# Diffractive focal shift of a low-Fresnel-number microlens

A uniformly lit circular microlens of radius $a$ and geometric focal length $f$ has its highest axial intensity in front of the geometric focus. With the Fresnel number

$$N_F=\frac{n a^2}{\lambda f},$$

where $n$ is the refractive index behind the lens and $\lambda$ the vacuum wavelength, the peak position $z_p$ obeys

$$\frac{z_p-f}{f}\simeq-\frac{12}{\pi^2N_F^2}\qquad (N_F\gg1).$$

**Conventions.** The thin lens lies at $z=0$, light travels towards positive $z$, and fields vary as $e^{-i\omega t}$. The wavenumber behind the lens is $k=2\pi n/\lambda$, so that $ka^2=2\pi N_F f$. A plane wave arrives along the axis. Just behind the lens the field is $U_0\,e^{-ikr^2/2f}$ for $r<a$ and zero outside. The intensity there is $I_0=|U_0|^2$. The medium behind the lens is homogeneous and lossless.

## Route 1: sum the aperture, then find the peak

**Step 1: axial field.** The Fresnel diffraction integral, evaluated on the axis, reads

$$U(z)=\frac{k\,U_0\,e^{ikz}}{iz}\int_0^a \exp\!\left[\frac{ikr^2}{2}\left(\frac1z-\frac1f\right)\right]r\,dr .$$

Define

$$u=\frac{ka^2}{4}\left(\frac1z-\frac1f\right)=\frac{\pi N_F}{2}\left(\frac fz-1\right).$$

The substitution $t=r^2/a^2$ turns the integral into

$$\frac{a^2}{2}\int_0^1e^{2iut}\,dt=\frac{a^2}{2}\,e^{iu}\,\frac{\sin u}{u}.$$

Since $ka^2/2z=\pi N_F f/z$, the axial intensity is

$$\frac{I(z)}{I_0}=\left(\frac{\pi N_F f}{z}\right)^2\left(\frac{\sin u}{u}\right)^2 .$$

The second factor peaks at $u=0$, which is the geometric focus. The first factor grows towards the lens. Their product therefore peaks closer to the lens than $f$, as the next step proves.

**Step 2: locate the highest peak.** Write $c=\pi N_F/2$, so that $f/z=1+u/c$. Three regions cover the axis.

- Beyond the focus, $f/z<1$ and $|\sin u/u|\le1$. The intensity is below its value at $f$.
- In front of the focus, the intensity can be written $I/I_0=4(1+c/u)^2\sin^2u$. For $u\ge\pi$ it is at most $4(1+c/\pi)^2$, which is less than the value $4(1+2c/\pi)^2$ reached at $u=\pi/2$.
- The highest peak therefore lies in $0\le u<\pi$. Half the logarithmic derivative of $I$ with respect to $u$ is

$$g(u)=\frac1{c+u}+\cot u-\frac1u .$$

It tends to $1/c>0$ as $u\to0$ and to $-\infty$ as $u\to\pi$. Its derivative is

$$g'(u)=-\frac1{(c+u)^2}-\frac1{\sin^2u}+\frac1{u^2}<0,$$

because $\sin u<u$. There is thus one zero $u_p$, and it has $u_p>0$. The peak lies in front of $f$ for every $N_F>0$.

The peak condition and the relative shift are

$$\frac1{c+u_p}=\frac1{u_p}-\cot u_p,\qquad \frac{z_p-f}{f}=-\frac{u_p}{c+u_p}.$$

**Step 3: large Fresnel number.** As $c\to\infty$ the left side of the peak condition tends to zero, and so does $u_p$. The right side then has the expansion $u_p/3+O(u_p^3)$. To leading order,

$$u_p=\frac3c,\qquad \frac{z_p-f}{f}=-\frac{u_p}{c}=-\frac{3}{c^2}=-\frac{12}{\pi^2N_F^2}.$$

## Route 2: start at the focal plane and step along the axis

This route uses the field in one plane, $z=f$, and lets the paraxial wave equation give the slope and curvature of the axial intensity there.

**Step 1: focal-plane field.** Write the field as $\psi\,e^{ikz}$. The Fourier-transform property of a thin lens, for an aperture in the lens plane and paraxial propagation, gives

$$\psi(\rho,f)=C\,e^{ik\rho^2/2f}\,\frac{2J_1(v)}{v},\qquad v=\frac{ka\rho}{f},$$

with $\rho$ the distance from the axis and $C$ a constant. The Airy amplitude has the series

$$\frac{2J_1(v)}v=1-\frac{v^2}{8}+\frac{v^4}{192}-\dots$$

Put $y=k\rho^2/f$. Because $v^2=2\pi N_F\,y$, multiplying the two series gives

$$\frac{\psi(\rho,f)}{C}=1+\alpha y+\beta y^2+\dots,$$

$$\alpha=\frac i2-\frac{\pi N_F}{4},\qquad \beta=-\frac18-\frac{i\pi N_F}{8}+\frac{\pi^2N_F^2}{48}.$$

**Step 2: axial derivatives.** The paraxial wave equation is

$$\frac{\partial\psi}{\partial z}=\frac{i}{2k}\nabla_\perp^2\psi .$$

On the axis, $\nabla_\perp^2\rho^2=4$ and $\nabla_\perp^4\rho^4=64$. Applying the equation once and twice yields

$$p_1\equiv\frac{f}{\psi}\frac{\partial\psi}{\partial z}=2i\alpha=-1-\frac{i\pi N_F}{2},$$

$$p_2\equiv\frac{f^2}{\psi}\frac{\partial^2\psi}{\partial z^2}=-16\beta=2+2i\pi N_F-\frac{\pi^2N_F^2}{3}.$$

For $I=|\psi|^2$ it follows that

$$\frac{f}{I}\frac{dI}{dz}=2\,\mathrm{Re}\,p_1=-2,$$

$$\frac{f^2}{I}\frac{d^2I}{dz^2}=2\,\mathrm{Re}\,p_2+2|p_1|^2=6-\frac{\pi^2N_F^2}{6}.$$

The slope has a direct reading. It comes from the phase $k\rho^2/2f$, which is that of a wave diverging from the lens centre. At the geometric focus the light is already spreading, so the axial intensity is already falling.

**Step 3: find where the slope vanishes.** Let $\delta=(z-f)/f$ and set $\delta=\eta/N_F^2$ with $\eta$ fixed. The coefficient of $y^m$ in the focal field is a polynomial in $N_F$ of degree $m$. The $m$-th scaled derivative of $I$ is therefore at most of order $N_F^m$. In the Taylor series of the slope it is multiplied by $\delta^{m-1}$, which makes its contribution at most of order $N_F^{2-m}$. Terms with $m\ge3$ vanish as $N_F\to\infty$, which leaves

$$\frac{f}{I(f)}\frac{dI}{dz}\to-2-\frac{\pi^2}{6}\,\eta .$$

This is zero at $\eta=-12/\pi^2$, hence

$$\frac{z_p-f}{f}\simeq-\frac{12}{\pi^2N_F^2}.$$

The second derivative is negative for large $N_F$, so the point is a maximum.

## What each route assumes

**Both routes** assume a scalar field, paraxial propagation, an ideal thin lens with a sharp circular edge, uniform illumination along the axis and a homogeneous medium extending past the focus. Both find the peak of the axial intensity, not the plane of greatest collected power.

**Route 1** takes the Fresnel integral at every $z$. Its peak condition needs no restriction on $N_F$. The condition $N_F\gg1$ enters in Step 3 alone.

**Route 2** takes the lens Fourier property at the single plane $z=f$, together with the differential equation. It needs $N_F\gg1$ to drop the higher derivatives. It finds a maximum close to $f$; that this is the highest one on the axis is proved in Route 1. The curvature at $f$ is negative if $N_F>6/\pi$, or 1.91. Below that value a parabola fitted at the focus has no maximum, and the peak condition of Route 1 must be used.

## A pixel lens focusing into oxide

Take a circular lens whose diameter equals the 2.8 µm pixel size, with $f$ = 4 µm in oxide and $\lambda$ = 450 nm. The oxide is modelled with an assumed refractive index of 1.5. Then $a$ = 1.40 µm and $N_F$ = 1.63.

This is below $6/\pi$, so the premise $N_F\gg1$ is not met. The table compares the large-$N_F$ formula with the numerical root of the peak condition, for this lens and for three larger Fresnel numbers.

| $N_F$ | Shift from $-12/(\pi^2N_F^2)$, % | Shift from the peak condition, % |
|---|---|---|
| 1.63 (pixel) | −45.6 | −24.6 |
| 5 | −4.86 | −4.41 |
| 10 | −1.22 | −1.18 |
| 20 | −0.304 | −0.302 |

For the pixel, the formula overstates the shift by a factor of 1.85. The peak condition puts the axial maximum at a depth of 3.01 µm, which is 0.986 µm in front of the geometric focus. The intensity there is 1.38 times that at $f$.

Compared with the peak condition, the large-$N_F$ formula gives too large a shift throughout the plotted range, and the two curves draw together as $N_F$ grows. The plot shows the size of the relative shift towards the lens, which depends on $N_F$ alone, with the pixel lens marked at $N_F$ = 1.63. At the left edge the formula's shift exceeds the focal length, which would put the peak on the wrong side of the lens.

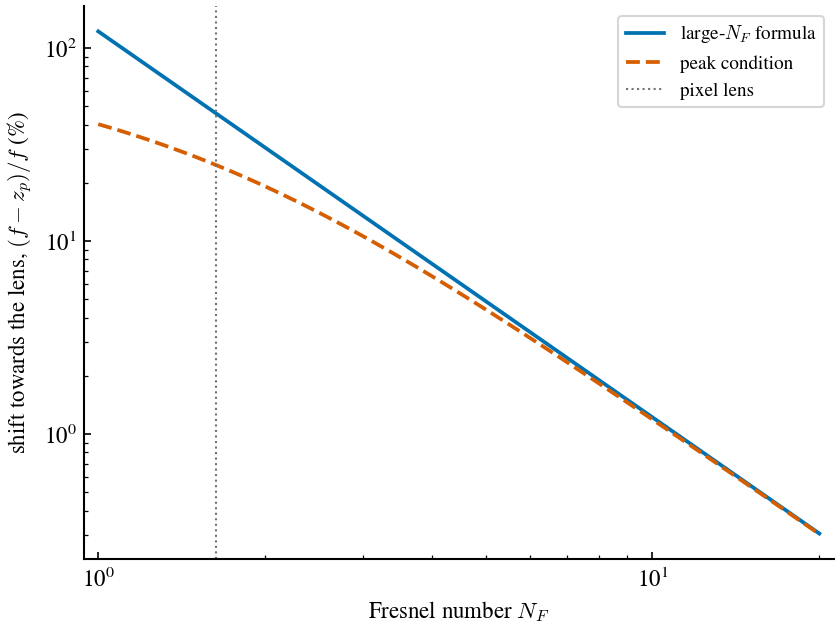

The paraxial premise can be checked at this peak. Replacing the path $\sqrt{z^2+a^2}$ from the lens edge by $z+a^2/2z$ changes the phase of the edge contribution by 0.332 rad.

**Should the lens be weakened to move the peak deeper?** Hold the target depth $z$ fixed and vary $f$. The intensity at that depth is

$$\frac{I}{I_0}=\left(\frac{ka^2}{2z}\right)^2\left(\frac{\sin u}{u}\right)^2,$$

and its first factor no longer changes. The maximum is at $u=0$, that is, at $f=z$.

For a target 4 µm deep, moving the axial peak onto the target requires $f$ = 6.89 µm. The axial intensity at the target then falls to 0.669 of its value with $f$ = 4 µm. The focal shift tells where the peak lies for a given lens; the lens that gives the most axial intensity at a given depth has its geometric focus there.